\section{Inverse-time afterpulsing from a band of traps}
\label{app:afterpulsing}

An avalanche in a single-photon avalanche diode ends at $t=0$ and leaves carriers in traps. When the filled traps are spread evenly in energy, they release these carriers at a rate proportional to $1/t$ over a wide span of times. Two discrete levels, each holding the traps of one half of the band at its centre, reproduce the band's count per unit of $\ln t$ exactly when the released carriers are averaged over time windows matched to the level spacing.

\subsection{Premises}

A trap of depth $E$ emits its carrier independently of all others, with the first-order rate
\begin{equation}
r(E)=f\,e^{-E/kT},
\label{eq:rate}
\end{equation}
where $f$ does not depend on $E$. Emptied traps are not refilled. The filled traps occupy the depths $E_a\le E\le E_b$ with a uniform density $g$, the mean number of filled traps per unit energy and per avalanche. The fastest and slowest rates are $r_2=r(E_a)$ and $r_1=r(E_b)$. The release rate $R(t)$ is the mean number of carriers set free per unit time. If the diode is ready to fire and each free carrier starts an avalanche with a time-independent probability $\eta$, these carriers cause afterpulses at the mean rate $\eta R(t)$.

The numbers below belong to a model silicon diode at 300~K with traps from 0.2 to 0.45~eV. The prefactor $f=$ 1000~ns$^{-1}$ and the density $g=$ 0.4~eV$^{-1}$ are assumed. They give $1/r_2=$ 2.29~ns, $1/r_1=$ 0.0363~ms and a mean of 0.100 filled traps per avalanche.

\subsection{Two levels}

Divide the band into two halves of width $\Delta=(E_b-E_a)/2$ and place the $g\Delta$ traps of each half at its centre. With
\begin{equation}
b=e^{\Delta/kT},\qquad r_2=b^2r_1,
\end{equation}
the deep level has the rate $s=b^{1/2}r_1$ and the shallow level the rate $q=b^{3/2}r_1$. The release rate of the model is
\begin{equation}
R_{(2)}(t)=g\Delta\left(s\,e^{-st}+q\,e^{-qt}\right).
\label{eq:two}
\end{equation}
Here $\Delta=$ 0.125~eV, the levels lie at 0.3875 and 0.2625~eV, and $b=$ 126.

Now count the carriers released in a window centred on $t$ on a logarithmic time axis, from $t/\sqrt b$ to $t\sqrt b$:
\begin{equation}
\int_{t/\sqrt b}^{t\sqrt b}R_{(2)}(t')\,dt'
=g\Delta\left[e^{-r_1t}-e^{-br_1t}+e^{-br_1t}-e^{-b^2r_1t}\right].
\label{eq:window}
\end{equation}
The first two terms come from the deep level and the last two from the shallow one. The inner terms cancel because $s\sqrt b=q/\sqrt b=br_1$. The window has the logarithmic width $\ln b=\Delta/kT$, so the mean count per unit of $\ln t$ is
\begin{equation}
A(t)\equiv\frac{1}{\ln b}\int_{t/\sqrt b}^{t\sqrt b}R_{(2)}(t')\,dt'
=gkT\left[e^{-r_1t}-e^{-r_2t}\right].
\label{eq:average}
\end{equation}
The level spacing has dropped out of the prefactor, and the band edges alone remain in the exponents.

\subsection{The continuous band}

For the uniform band the release rate is an integral over depth. Equation~\eqref{eq:rate} gives $dE=-kT\,dr/r$, and the factor $1/r$ cancels the emission rate in the integrand:
\begin{equation}
R(t)=g\int_{E_a}^{E_b}r(E)\,e^{-r(E)t}\,dE
=gkT\int_{r_1}^{r_2}e^{-rt}\,dr
=\frac{gkT}{t}\left[e^{-r_1t}-e^{-r_2t}\right].
\label{eq:band}
\end{equation}
Since $R\,dt=tR\,d(\ln t)$, the product $tR(t)$ is the band's count per unit of $\ln t$. Comparison with Eq.~\eqref{eq:average} gives
\begin{equation}
A(t)=t\,R(t)\qquad\text{for every }t>0 .
\label{eq:equal}
\end{equation}

The equality follows from a shift property. One filled trap contributes $rt\,e^{-rt}$ to the count per unit of $\ln t$, and
\begin{equation}
rt=\exp\left(\ln(ft)-E/kT\right).
\end{equation}
Raising $\ln t$ by $\delta$ therefore has the same effect as lowering $E$ by $kT\delta$. Averaging one level over a window of width $\Delta/kT$ in $\ln t$ is the same as spreading it evenly over an energy width $\Delta$. Two adjacent levels spread in this way fill the band without gap or overlap.

The same argument holds for $N$ cells of width $(E_b-E_a)/N$ with $b$ replaced by $(r_2/r_1)^{1/N}$, because all inner terms cancel in pairs. As $N$ grows, the window closes, and the sum over levels is a midpoint sum that converges to the integral in Eq.~\eqref{eq:band}. The unaveraged rate then tends to $R(t)$ as well.

\subsection{The inverse-time range}

The bracket in Eq.~\eqref{eq:band} falls short of one by
\begin{equation}
1-\left[e^{-r_1t}-e^{-r_2t}\right]
=\left(1-e^{-r_1t}\right)+e^{-r_2t}
<r_1t+e^{-r_2t}.
\label{eq:deficit}
\end{equation}
Both terms of the bound are small when $t$ lies well inside the interval between $1/r_2$ and $1/r_1$, so that
\begin{equation}
R(t)\simeq\frac{gkT}{t},\qquad \frac1{r_2}\ll t\ll\frac1{r_1}.
\label{eq:law}
\end{equation}
At the logarithmic centre, $t=1/\sqrt{r_1r_2}=$ 288~ns, the bracket is $e^{-1/b}-e^{-b}=$ 0.992. At the ends of the interval it drops to 0.632 for $t=1/r_2$ and to 0.368 for $t=1/r_1$, which is why Eq.~\eqref{eq:law} needs the strong inequalities.

In the model diode $gkT=$ 0.0103. In the range of Eq.~\eqref{eq:law} each decade of time thus releases $gkT\ln 10=$ 0.0238 carriers per avalanche. At $t=$ 1000~ns the full expression~\eqref{eq:band} gives $R=$ 10.1~ms$^{-1}$.

\subsection{Comparison in numbers}

Table~\ref{tab:compare} lists three counts per unit of $\ln t$, each divided by $gkT$. The second column is the closed form for the band. The third is the windowed count of the two-level model, obtained by numerical integration of Eq.~\eqref{eq:two}. The fourth is the two-level count without averaging,
\begin{equation}
\frac{t\,R_{(2)}(t)}{gkT}=\ln b\left(st\,e^{-st}+qt\,e^{-qt}\right).
\label{eq:local}
\end{equation}

\begin{table}[h]
\centering
\caption{Released carriers per unit of $\ln t$, in units of $gkT$.}
\label{tab:compare}
\begin{tabular}{rccc}
\hline
$t$ (ns) & band, $tR/gkT$ & two levels, $A/gkT$ & two levels, $tR_{(2)}/gkT$\\
\hline
10 & 0.987 & 0.987 & 1.29\\
100 & 0.997 & 0.997 & 0.529\\
1000 & 0.973 & 0.973 & 1.10\\
10000 & 0.759 & 0.759 & 0.679\\
\hline
\end{tabular}
\end{table}

The second and third columns agree, as Eq.~\eqref{eq:equal} requires. The fourth lies alternately above and below them. At $t=1/s$, where the deep level contributes most, Eq.~\eqref{eq:local} equals $\ln b\,(e^{-1}+b\,e^{-b})=$ 1.78. Midway between the two levels, at $t=1/\sqrt{r_1r_2}$, it falls to 0.395. These swings are the trace of the discrete levels, and the matched window removes them.

The unaveraged count of the two-level model swings about the plateau of the continuous band when both are plotted against time, here for the model diode at 300~K with traps from 0.2 to 0.45~eV. The two levels give two separate peaks with a deep dip between them, where the band's count stays nearly flat. Averaged over the matched window, the two-level count follows the band's curve exactly.

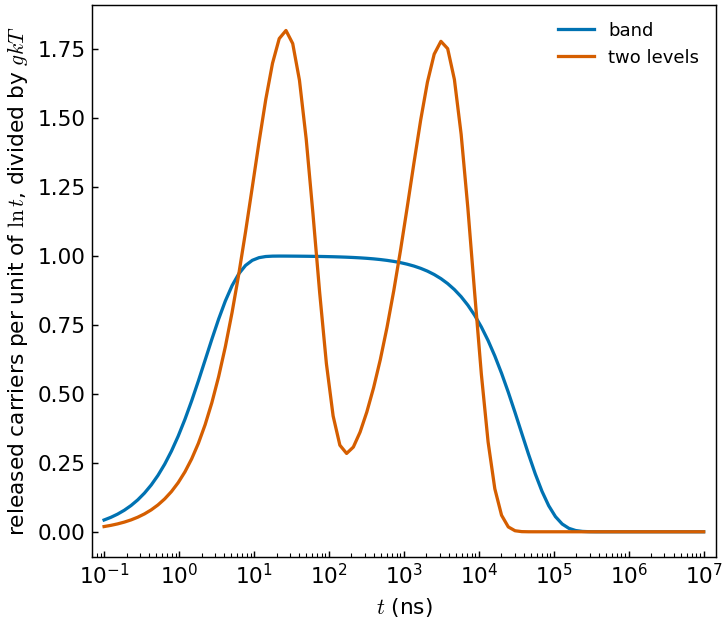

The total count is preserved too. Integration of Eq.~\eqref{eq:band} over all times gives
\begin{equation}
\int_0^\infty R(t)\,dt=gkT\ln\frac{r_2}{r_1}=g\,(E_b-E_a)=2g\Delta ,
\end{equation}
the number of traps filled at $t=0$ in the band and in the two-level model alike.